# Frozen-core effective Hamiltonian

## 1. Premises and notation

I want the matrix of the electronic Hamiltonian between determinants that share a set of doubly occupied orbitals, written as an operator on the remaining electrons. I then want to place its eigenvalues relative to those of configuration interaction (CI) with all electrons. I work from four premises.

1. The nuclei are fixed, and the $N$ electrons obey the nonrelativistic, spin-free Coulomb Hamiltonian. I use atomic units, with lengths in bohr and energies in hartree ($E_\mathrm{h}$).
2. The one-electron basis consists of $M$ real, orthonormal spatial orbitals $\varphi_p$, each used with both spins $\alpha$ and $\beta$. The orbitals are held fixed and need not be Hartree–Fock orbitals.
3. The orbitals are divided into $n_c\ge1$ core orbitals, labelled $c,d$, and $M-n_c$ active orbitals, labelled $t,u,v,w$. The labels $p,q,r,s$ run over both sets, and $2n_c\le N\le 2M$.
4. A frozen-core wavefunction is a linear combination of determinants in each of which all $2n_c$ core spin orbitals are occupied.

With nuclear charges $Z_A$ at positions $\mathbf R_A$, the one-electron integrals and the two-electron integrals in chemists' notation are

$$h_{pq}=\int\varphi_p(\mathbf r)\Big[-\tfrac12\nabla^2-\sum_A\frac{Z_A}{|\mathbf r-\mathbf R_A|}\Big]\varphi_q(\mathbf r)\,d^3r,$$

$$(pq|rs)=\iint\frac{\varphi_p(\mathbf r_1)\varphi_q(\mathbf r_1)\,\varphi_r(\mathbf r_2)\varphi_s(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

Exchanging the integration variables gives $(pq|rs)=(rs|pq)$, and real orbitals give $(pq|rs)=(qp|rs)$ and $h_{pq}=h_{qp}$. I write $J_{pq}=(pp|qq)$ for the Coulomb integrals and $K_{pq}=(pq|qp)$ for the exchange integrals, so that $J_{pp}=K_{pp}$.

Capital letters denote spin orbitals: $C,D$ in the core, $T,U,V,W$ in the active set, and $P,Q,R,S$ in either. Because the Hamiltonian is spin-free, the spin integrations give

$$h_{p\sigma,q\sigma'}=\delta_{\sigma\sigma'}h_{pq},\qquad (p\sigma\,q\sigma'|r\tau\,s\tau')=\delta_{\sigma\sigma'}\delta_{\tau\tau'}(pq|rs).\tag{1}$$

Orthonormality gives the anticommutators $\{a_P,a_Q^\dagger\}=\delta_{PQ}$ and $\{a_P,a_Q\}=0$. With the nuclear repulsion $E_\mathrm{nn}=\sum_{A<B}Z_AZ_B/|\mathbf R_A-\mathbf R_B|$, the Hamiltonian in this basis is

$$\hat H=E_\mathrm{nn}+\sum_{PQ}h_{PQ}\,a_P^\dagger a_Q+\frac12\sum_{PQRS}(PQ|RS)\,a_P^\dagger a_R^\dagger a_Sa_Q .\tag{2}$$

I keep $E_\mathrm{nn}$ separate from the core energy throughout.

## 2. The frozen-core space

I collect the creation operators of the core into one product,

$$\hat\Gamma^\dagger=\prod_c a_{c\alpha}^\dagger a_{c\beta}^\dagger .$$

Each of its factors anticommutes with every active creation or annihilation operator. The number of factors is even, so $\hat\Gamma^\dagger$ and its adjoint $\hat\Gamma$ commute with every active operator.

In a determinant allowed by premise 4, I can move the core creation operators to the left, at the cost of at most a sign. Every frozen-core state therefore has the form

$$|\Psi_X\rangle=\hat\Gamma^\dagger|X\rangle ,$$

where $|X\rangle$ is a state of $N-2n_c$ electrons in the active orbitals with the core empty. Three rules determine the matrix elements between such states.

**Rule A: active operators pass through the core.** The state $\hat\Gamma^\dagger|\mathrm{vac}\rangle$ is a normalised determinant, so $\hat\Gamma\hat\Gamma^\dagger|\mathrm{vac}\rangle=|\mathrm{vac}\rangle$. Commuting $\hat\Gamma\hat\Gamma^\dagger$ through the active creation operators that build a state $|Y\rangle$ gives $\hat\Gamma\hat\Gamma^\dagger|Y\rangle=|Y\rangle$. For any operator $\hat O$ made of active operators, it follows that

$$\langle\Psi_X|\hat O|\Psi_Y\rangle=\langle X|\hat O\,\hat\Gamma\hat\Gamma^\dagger|Y\rangle=\langle X|\hat O|Y\rangle .\tag{3}$$

The choice $\hat O=1$ shows that the map $|X\rangle\mapsto|\Psi_X\rangle$ preserves scalar products. It is thus a one-to-one map of the active states onto the frozen-core states that takes orthonormal bases into orthonormal bases.

**Rule B: a core pair becomes a Kronecker delta.** A filled spin orbital cannot take another electron, so $a_C^\dagger|\Psi_Y\rangle=0$. The anticommutator then gives

$$a_C^\dagger a_D|\Psi_Y\rangle=(\delta_{CD}-a_Da_C^\dagger)|\Psi_Y\rangle=\delta_{CD}|\Psi_Y\rangle .\tag{4}$$

**Rule C: core operators must balance.** Let $\hat N_c=\sum_Ca_C^\dagger a_C$ count the core electrons, and let $\hat s$ be a string of operators with $m_+$ core creators and $m_-$ core annihilators. Then $[\hat N_c,\hat s]=(m_+-m_-)\hat s$. Both $|\Psi_X\rangle$ and $|\Psi_Y\rangle$ are eigenstates of $\hat N_c$ with eigenvalue $2n_c$, so the commutator has a zero matrix element between them:

$$(m_+-m_-)\,\langle\Psi_X|\hat s|\Psi_Y\rangle=0 .\tag{5}$$

I can therefore discard every string with $m_+\ne m_-$ from these matrix elements.

## 3. Reducing the Hamiltonian term by term

I use the sign $\doteq$ between two operators that have the same matrix elements between all frozen-core states.

### The one-electron operator

The double sum splits into core–core, core–active, active–core and active–active parts. The two mixed parts vanish by Rule C, and Rule B reduces the core–core part to a trace:

$$\sum_{PQ}h_{PQ}\,a_P^\dagger a_Q\doteq\sum_Ch_{CC}+\sum_{TU}h_{TU}\,a_T^\dagger a_U .\tag{6}$$

### The two-electron operator

The string $a_P^\dagger a_R^\dagger a_Sa_Q$ has two creators and two annihilators. Rule C leaves the three cases $m_+=m_-=0$, $1$ and $2$.

**No core operators.** All four indices are active, and this part stays as it is:

$$\frac12\sum_{TUVW}(TU|VW)\,a_T^\dagger a_V^\dagger a_Wa_U .\tag{7}$$

**One core creator and one core annihilator.** The core creator can be $P$ or $R$, and the core annihilator can be $Q$ or $S$, which makes four placements. In each I call the core creator $C$, the core annihilator $D$, the active creator $T$ and the active annihilator $U$. I bring each string to the order $a_T^\dagger a_Ua_C^\dagger a_D$, so that the core pair acts directly on the ket. Each interchange of a core operator with an active one costs a minus sign and leaves no delta, because the two sets are disjoint:

$$\begin{aligned}
P=C,\ Q=D:&\quad (CD|TU)\,a_C^\dagger a_T^\dagger a_Ua_D=+(CD|TU)\,a_T^\dagger a_Ua_C^\dagger a_D,\\
R=C,\ S=D:&\quad (TU|CD)\,a_T^\dagger a_C^\dagger a_Da_U=+(TU|CD)\,a_T^\dagger a_Ua_C^\dagger a_D,\\
P=C,\ S=D:&\quad (CU|TD)\,a_C^\dagger a_T^\dagger a_Da_U=-(CU|TD)\,a_T^\dagger a_Ua_C^\dagger a_D,\\
R=C,\ Q=D:&\quad (TD|CU)\,a_T^\dagger a_C^\dagger a_Ua_D=-(TD|CU)\,a_T^\dagger a_Ua_C^\dagger a_D.
\end{aligned}$$

The four lines take two, two, three and one interchanges, which accounts for their signs. Rule B sets $D=C$ in each. By $(PQ|RS)=(RS|PQ)$, the first two lines are then equal, and so are the last two. The resulting factor 2 cancels the $\tfrac12$ in (2), and I obtain

$$\sum_{TU}\sum_C\big[(TU|CC)-(TC|CU)\big]\,a_T^\dagger a_U .\tag{8}$$

Within the frozen-core space, the repulsion between core and active electrons has thus become a one-electron operator on the active orbitals.

**Two core creators and two core annihilators.** All four indices are in the core, and the integral is $(CD|C'D')$. Anticommuting $a_D$ to the left past $a_{D'}$ and $a_{C'}^\dagger$ writes the string in terms of pairs, to which I apply Rule B:

$$a_C^\dagger a_{C'}^\dagger a_{D'}a_D=a_C^\dagger a_D\,a_{C'}^\dagger a_{D'}-\delta_{DC'}\,a_C^\dagger a_{D'}\doteq\delta_{CD}\delta_{C'D'}-\delta_{DC'}\delta_{CD'} .$$

The first product of deltas selects $(CC|C'C')$ and the second selects $(CC'|C'C)$. After renaming $C'$ as $D$, this part is the number

$$\frac12\sum_{CD}\big[(CC|DD)-(CD|DC)\big].\tag{9}$$

The terms with $C=D$ cancel within the bracket, so no electron repels itself.

## 4. Spin sums and the result

I now sum over the core spins with (1). The trace in (6) receives the same contribution from both spins and becomes $2\sum_ch_{cc}$.

In (9), I put $C=c\sigma$ and $D=d\tau$. The Coulomb integral equals $J_{cd}$ for all four spin combinations. The exchange integral equals $\delta_{\sigma\tau}K_{cd}$ and contributes for two of them. Hence (9) is $\tfrac12\sum_{cd}(4J_{cd}-2K_{cd})$, and the two constants add up to

$$\boxed{E_\mathrm{core}=2\sum_ch_{cc}+\sum_{cd}\big(2J_{cd}-K_{cd}\big).}\tag{10}$$

Here $c$ and $d$ run independently over the core, including $c=d$. A diagonal term contributes $2J_{cc}-K_{cc}=J_{cc}$, the repulsion of the two electrons in orbital $c$. A pair of different core orbitals occurs twice and contributes $4J_{cd}-2K_{cd}$ in all.

In (8), I put $T=t\sigma$, $U=u\sigma'$ and $C=c\tau$. The Coulomb term is $\delta_{\sigma\sigma'}(tu|cc)$ for either value of $\tau$, which gives a factor 2. The exchange term carries $\delta_{\sigma\tau}\delta_{\tau\sigma'}$, whose sum over $\tau$ is $\delta_{\sigma\sigma'}$, which gives a factor 1. Both terms are diagonal in spin and the same for both spins, so I can absorb them into the active part of (6) by defining

$$\boxed{h^\mathrm{eff}_{pq}=h_{pq}+\sum_c\big[2(pq|cc)-(pc|cq)\big].}\tag{11}$$

This matrix is real and symmetric by the symmetries of the integrals. Its active block, together with (7), defines the active Hamiltonian

$$\hat H_\mathrm{act}=\sum_{tu}\sum_\sigma h^\mathrm{eff}_{tu}\,a_{t\sigma}^\dagger a_{u\sigma}+\frac12\sum_{tuvw}\sum_{\sigma\tau}(tu|vw)\,a_{t\sigma}^\dagger a_{v\tau}^\dagger a_{w\tau}a_{u\sigma}.\tag{12}$$

No core operator is left in (12), so Rule A applies and gives

$$\boxed{\langle\Psi_X|\hat H|\Psi_Y\rangle=(E_\mathrm{nn}+E_\mathrm{core})\langle X|Y\rangle+\langle X|\hat H_\mathrm{act}|Y\rangle .}\tag{13}$$

Under premises 1 to 4, this is an identity for every pair of active states. The frozen-core CI matrix of $N$ electrons is the CI matrix of $N-2n_c$ electrons with the Hamiltonian (12), plus a multiple of the unit matrix. The two matrices have the same eigenvectors, and their eigenvalues are related by

$$E^\mathrm{FC}_n=E_\mathrm{nn}+E_\mathrm{core}+E^\mathrm{act}_n .\tag{14}$$

Equation (12) has the form of (2), with $h$ replaced by $h^\mathrm{eff}$ and with the active two-electron integrals unchanged. The integrals with core indices enter through (10) and (11) and are not needed afterwards.

## 5. Properties of the effective quantities

**The core energy is not twice the trace of the effective operator.** Setting $p=q=d$ in (11) and summing over the core gives $\sum_dh^\mathrm{eff}_{dd}=\sum_dh_{dd}+\sum_{cd}(2J_{cd}-K_{cd})$. Comparison with (10) yields

$$E_\mathrm{core}=\sum_c\big(h_{cc}+h^\mathrm{eff}_{cc}\big).$$

The sum $2\sum_ch^\mathrm{eff}_{cc}$ would count the repulsion within the core twice.

**The core potential is repulsive.** Expanding the square shows that

$$J_{tc}-K_{tc}=\frac12\iint\frac{[\varphi_t(\mathbf r_1)\varphi_c(\mathbf r_2)-\varphi_c(\mathbf r_1)\varphi_t(\mathbf r_2)]^2}{r_{12}}\,d^3r_1\,d^3r_2\ge0 .$$

Therefore $h^\mathrm{eff}_{tt}-h_{tt}\ge\sum_cJ_{tc}>0$. Any normalised real combination of active orbitals can take the place of $\varphi_t$ in this argument, so the active block of $h^\mathrm{eff}-h$ is positive definite.

**Mixing the core orbitals among themselves changes nothing.** Let $\varphi'_c=\sum_dO_{dc}\varphi_d$ with an orthogonal matrix $O$. In (10) and (11), each summed core label occurs on two orbitals, and $\sum_cO_{dc}O_{d'c}=\delta_{dd'}$ removes $O$ from the sum. Thus $E_\mathrm{core}$ and $h^\mathrm{eff}_{tu}$ depend on the core orbitals through the space they span.

**The active problem inherits the Fock matrix.** Take a closed-shell determinant that fills the core and some active orbitals $i$. Its Fock matrix is $h_{pq}$ plus the terms $2(pq|mm)-(pm|mq)$ of all occupied orbitals $m$. Separating the core terms gives

$$f_{pq}=h^\mathrm{eff}_{pq}+\sum_i\big[2(pq|ii)-(pi|iq)\big].\tag{15}$$

The active block of (15) is the Fock matrix that (12) gives for the active part of the same determinant. Using $f$ in place of $h^\mathrm{eff}$ in (12) would add the mean repulsion of the active electrons to an operator that already contains their repulsion.

## 6. Truncated CI

Because (13) holds element by element, it holds for any selection of active determinants. To compare frozen-core (FC) and all-electron (AE) calculations, I add a fifth premise.

5. Both calculations use the same nuclear positions, the same orbitals, the same $N$ and spin projection $M_S$, and the same reference determinant $|\Phi_0\rangle=\hat\Gamma^\dagger|X_0\rangle$, in which the core is filled.

The excitation rank of a determinant is the number of spin orbitals that are occupied in $\Phi_0$ and empty in that determinant. I define $\mathcal V^\mathrm{AE}_\ell$ as the span of all determinants of rank at most $\ell$, and $\mathcal V^\mathrm{FC}_\ell$ as the span of those among them that have a filled core. The level $\ell=0$ is the reference alone, $\ell=2$ is CI with single and double excitations, and the largest possible $\ell$ is full CI.

A determinant $\hat\Gamma^\dagger|X\rangle$ has no core hole, so its rank relative to $\Phi_0$ equals the rank of $X$ relative to $X_0$. Frozen-core CI at level $\ell$ is therefore CI at level $\ell$ for $\hat H_\mathrm{act}$ with the reference $X_0$, and (14) holds at each level. The definitions also give the inclusions

$$\mathcal V^\mathrm{FC}_\ell\subseteq\mathcal V^\mathrm{AE}_\ell,\qquad\mathcal V^\mathrm{FC}_\ell\subseteq\mathcal V^\mathrm{FC}_{\ell+1},\qquad\mathcal V^\mathrm{AE}_\ell\subseteq\mathcal V^\mathrm{AE}_{\ell+1}.\tag{16}$$

## 7. Variational ordering

### The inequality

I number the eigenvalues in each space in ascending order, starting from $n=0$ and counting multiplicity. For a Hermitian operator restricted to a finite-dimensional space $\mathcal V$, the Courant–Fischer theorem states that

$$E_n(\mathcal V)=\min_{\substack{\mathcal W\subseteq\mathcal V\\ \dim\mathcal W=n+1}}\ \max_{0\ne\Psi\in\mathcal W}\frac{\langle\Psi|\hat H|\Psi\rangle}{\langle\Psi|\Psi\rangle}.$$

By (13), the energies (14) are the eigenvalues of this same $\hat H$ restricted to $\mathcal V^\mathrm{FC}_\ell$. By (16), each trial subspace $\mathcal W$ available to the frozen-core problem is also available to the all-electron problem. A minimum over a larger family cannot be higher, so

$$\boxed{E^\mathrm{FC}_n(\ell)\ge E^\mathrm{AE}_n(\ell)\ge E^\mathrm{AE}_n(\text{full}),\qquad n<\dim\mathcal V^\mathrm{FC}_\ell .}\tag{17}$$

The second inequality follows in the same way from the last inclusion in (16).

### When the inequality is strict

The strings discarded by Rule C are not zero as operators. Those with $m_->m_+$ take a frozen-core state to determinants with one or two core holes, and I can use this coupling to bound the energy difference.

Let $\Psi$ be a normalised frozen-core ground state at level $\ell$, and let $\hat H_\ell$ be $\hat H$ projected onto $\mathcal V^\mathrm{AE}_\ell$. I define the residual and its norm by

$$|r\rangle=(\hat H_\ell-E^\mathrm{FC}_0)|\Psi\rangle,\qquad\rho=\sqrt{\langle r|r\rangle}.$$

The frozen-core eigenvalue equation says that $r$ is orthogonal to all of $\mathcal V^\mathrm{FC}_\ell$. If $\rho=0$, then $\Psi$ is also an eigenvector of the all-electron problem, and the two ground-state energies agree if its eigenvalue is the lowest one there.

If $\rho>0$, the state $\chi=r/\rho$ is normalised and orthogonal to $\Psi$, and $\langle\chi|\hat H|\Psi\rangle=\langle\chi|r\rangle=\rho$. With $\Delta=\langle\chi|\hat H|\chi\rangle-E^\mathrm{FC}_0$, the matrix of $\hat H-E^\mathrm{FC}_0$ in the plane of $\Psi$ and $\chi$ is

$$\begin{pmatrix}0&\rho\\ \rho&\Delta\end{pmatrix}.$$

Its eigenvalues solve $\lambda^2-\Delta\lambda-\rho^2=0$, and the lower one is $\Delta/2-\sqrt{\Delta^2/4+\rho^2}$. The plane lies in $\mathcal V^\mathrm{AE}_\ell$, so $E^\mathrm{AE}_0-E^\mathrm{FC}_0$ cannot exceed this eigenvalue. Hence

$$\delta\equiv E^\mathrm{FC}_0-E^\mathrm{AE}_0\ge\sqrt{\frac{\Delta^2}{4}+\rho^2}-\frac\Delta2>0 .\tag{18}$$

Any nonzero residual thus puts the frozen-core ground-state energy strictly above the all-electron one.

For two geometries $a$ and $b$, freezing the core changes the energy difference $E_0(b)-E_0(a)$ by $\delta_b-\delta_a$. Inequality (17) makes each of these two terms nonnegative and leaves the sign of their difference open.

## 8. Numerical illustration: a model of H₂O with O 1s frozen

### Geometry and basis

I take ten electrons, a nucleus of charge 8 at the origin, and two protons at the assumed positions $(x,y,z)$ = (0, ±1.4, 1.1) bohr. The basis consists of six normalised spherical Gaussians,

$$g_\mu(\mathbf r)=(2\zeta_\mu/\pi)^{3/4}\,e^{-\zeta_\mu|\mathbf r-\mathbf x_\mu|^2},$$

with the following assumed exponents and centres. All energies below belong to this model.

| $\mu$ | Role | $\zeta_\mu$ (bohr⁻²) | Centre $\mathbf x_\mu$ (bohr) |
|---|---|---|---|
| 1 | tight oxygen function | 20 | origin |
| 2 | wider oxygen function | 2 | origin |
| 3, 4 | bond functions | 0.6 | 0.4 times each proton position |
| 5, 6 | lone-pair functions | 0.6 | (±0.2, 0, −0.1) |

For a pair $\mu\nu$, I define $\eta=\zeta_\mu+\zeta_\nu$, $\xi=\zeta_\mu\zeta_\nu/\eta$, $L=|\mathbf x_\mu-\mathbf x_\nu|$ and $\mathbf P=(\zeta_\mu\mathbf x_\mu+\zeta_\nu\mathbf x_\nu)/\eta$. By the Gaussian product theorem, $g_\mu g_\nu$ is a unit Gaussian charge of exponent $\eta$ at $\mathbf P$, multiplied by the overlap

$$S_{\mu\nu}=\big(2\sqrt{\zeta_\mu\zeta_\nu}/\eta\big)^{3/2}e^{-\xi L^2}.$$

By Gauss's law, the potential of that unit charge at distance $R$ is $B(\eta,R)=\operatorname{erf}(\sqrt\eta\,R)/R$, with $B(\eta,0)=2\sqrt{\eta/\pi}$. The kinetic integral is $-\tfrac12\nabla^2_{\mathbf x_\mu}S_{\mu\nu}$, and the convolution of two Gaussian charges has the exponent $\eta\eta'/(\eta+\eta')$. With primes for the pair $\kappa\lambda$, these facts give

$$h_{\mu\nu}=S_{\mu\nu}\Big[\xi(3-2\xi L^2)-\sum_AZ_A\,B(\eta,|\mathbf P-\mathbf R_A|)\Big],$$

$$(\mu\nu|\kappa\lambda)=S_{\mu\nu}S_{\kappa\lambda}\,B\Big(\frac{\eta\eta'}{\eta+\eta'},|\mathbf P-\mathbf P'|\Big).$$

I orthonormalise the basis and iterate the Fock matrix (15), with five doubly occupied orbitals, to self-consistency. I number the six resulting orbitals by rising orbital energy. Orbital 1 has the energy -18.394 $E_\mathrm{h}$ and an overlap of magnitude 0.961 with $g_1$, and I freeze it as the O 1s orbital.

### The CI matrices

Ten electrons in twelve spin orbitals leave two holes. No determinant then has a rank above 2, so CI with single and double excitations is full CI in this model.

To write its matrix, I start from the determinant $\bar\Phi$ with all six orbitals filled. Let $\bar E$ and $\bar f$ be the expressions (10) and (11) with the core sums extended over all six orbitals. Every $a_P^\dagger$ annihilates $\bar\Phi$, so I use Wick's theorem to move the creators to the right in (2). The full contractions give $\bar E$ and the single contractions give $\bar f$:

$$\hat H=E_\mathrm{nn}+\bar E-\sum_{PQ}\bar f_{PQ}\,a_Qa_P^\dagger+\frac12\sum_{PQRS}(PQ|RS)\,a_Qa_Sa_R^\dagger a_P^\dagger .$$

Since $a_Q$ creates a hole, this is a Hamiltonian of the form (2) for holes, with the one-particle matrix $-\bar f$ and the same repulsion integrals. For $M_S=0$, the determinants are $|pq\rangle=a_{p\alpha}a_{q\beta}|\bar\Phi\rangle$. The two holes have opposite spins, so by (1) the term $-(ps|qr)$ is absent:

$$\langle pq|\hat H|rs\rangle=(E_\mathrm{nn}+\bar E)\,\delta_{pr}\delta_{qs}-\bar f_{pr}\delta_{qs}-\delta_{pr}\bar f_{qs}+(pr|qs).\tag{19}$$

This all-electron matrix has dimension 36. Its block with $p,q,r,s\ne1$ has dimension 25 and is the left side of (13).

The active problem has eight electrons in five orbitals, which again leaves two holes. I build its matrix separately from (19), omitting $E_\mathrm{nn}$, replacing $h$ by $h^\mathrm{eff}$, and restricting every index and sum to the active orbitals.

### Results

The nuclear repulsion is 9.343638 $E_\mathrm{h}$. The core integrals are $h_{11}$ = -29.366677 $E_\mathrm{h}$ and $J_{11}$ = 4.192018 $E_\mathrm{h}$. For one core orbital, (10) reduces to $2h_{11}+J_{11}$, which gives $E_\mathrm{core}$ = -54.541336 $E_\mathrm{h}$.

The diagonal elements of (11) are $h^\mathrm{eff}_{tt}=h_{tt}+2J_{t1}-K_{t1}$, listed here in $E_\mathrm{h}$. The CI matrix uses the off-diagonal elements of (11) as well.

| $t$ | $h_{tt}$ | $2J_{t1}$ | $K_{t1}$ | $h^\mathrm{eff}_{tt}$ |
|---|---|---|---|---|
| 2 | -7.7280 | 2.1056 | 0.0709 | -5.6933 |
| 3 | -6.1306 | 1.5157 | 0.0044 | -4.6193 |
| 4 | -6.0536 | 1.6224 | 0.0132 | -4.4445 |
| 5 | -6.0101 | 1.6321 | 0.0061 | -4.3841 |
| 6 | -4.2784 | 3.9654 | 0.3495 | -0.6625 |

The lowest eigenvalue of the active matrix is $E^\mathrm{act}_0$ = -21.224178 $E_\mathrm{h}$. Adding the two constants according to (14) gives the second row of the following table.

| Calculation | Determinants | Total energy ($E_\mathrm{h}$) |
|---|---|---|
| Reference determinant | 1 | -66.419720 |
| Frozen-core CI from $\hat H_\mathrm{act}$ | 25 | -66.421876 |
| Filled-core block of the all-electron matrix | 25 | -66.421876 |
| All-electron CI | 36 | -66.425324 |

The second and third rows agree, as do all 25 eigenvalues of the two matrices, in accordance with (13). The frozen-core energy lies above the all-electron energy by $\delta$ = 0.003448 $E_\mathrm{h}$, in accordance with (17). The residual has $\rho$ = 0.3786 $E_\mathrm{h}$ and $\Delta$ = 42.96 $E_\mathrm{h}$, so (18) requires $\delta$ to be at least 0.003336 $E_\mathrm{h}$, which it is.

How far does freezing the core move the excited states? The plot shows $E^\mathrm{FC}_n-E^\mathrm{AE}_n$ against $n$ for every frozen-core eigenvalue with $M_S=0$, at the same geometry and with the same orbitals, and marks the ground-state value $\delta$ = 0.003448 $E_\mathrm{h}$ by a horizontal line. No difference is negative, as (17) requires, but the shift varies from state to state, and the offset of a point from that line is the error that freezing the core makes in the excitation energy $E_n-E_0$.

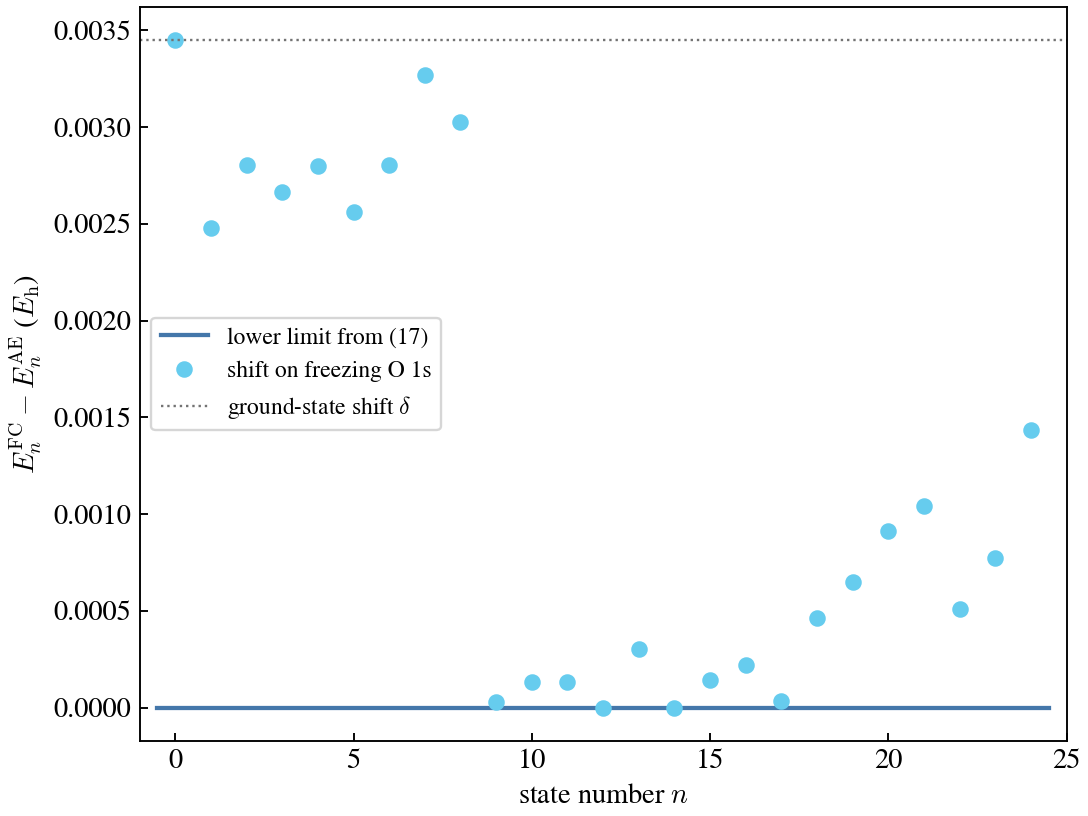

If I omit the exchange term from (11) and keep everything else, the lowest eigenvalue rises by 0.1809 $E_\mathrm{h}$. In this model that error is larger than the whole effect $\delta$ of freezing the core.

The frozen-core energy at level 2 lies 0.002156 $E_\mathrm{h}$ below the reference energy, which is the all-electron energy at level 0. The first inequality in (17) therefore cannot be extended to arbitrary pairs of unequal levels.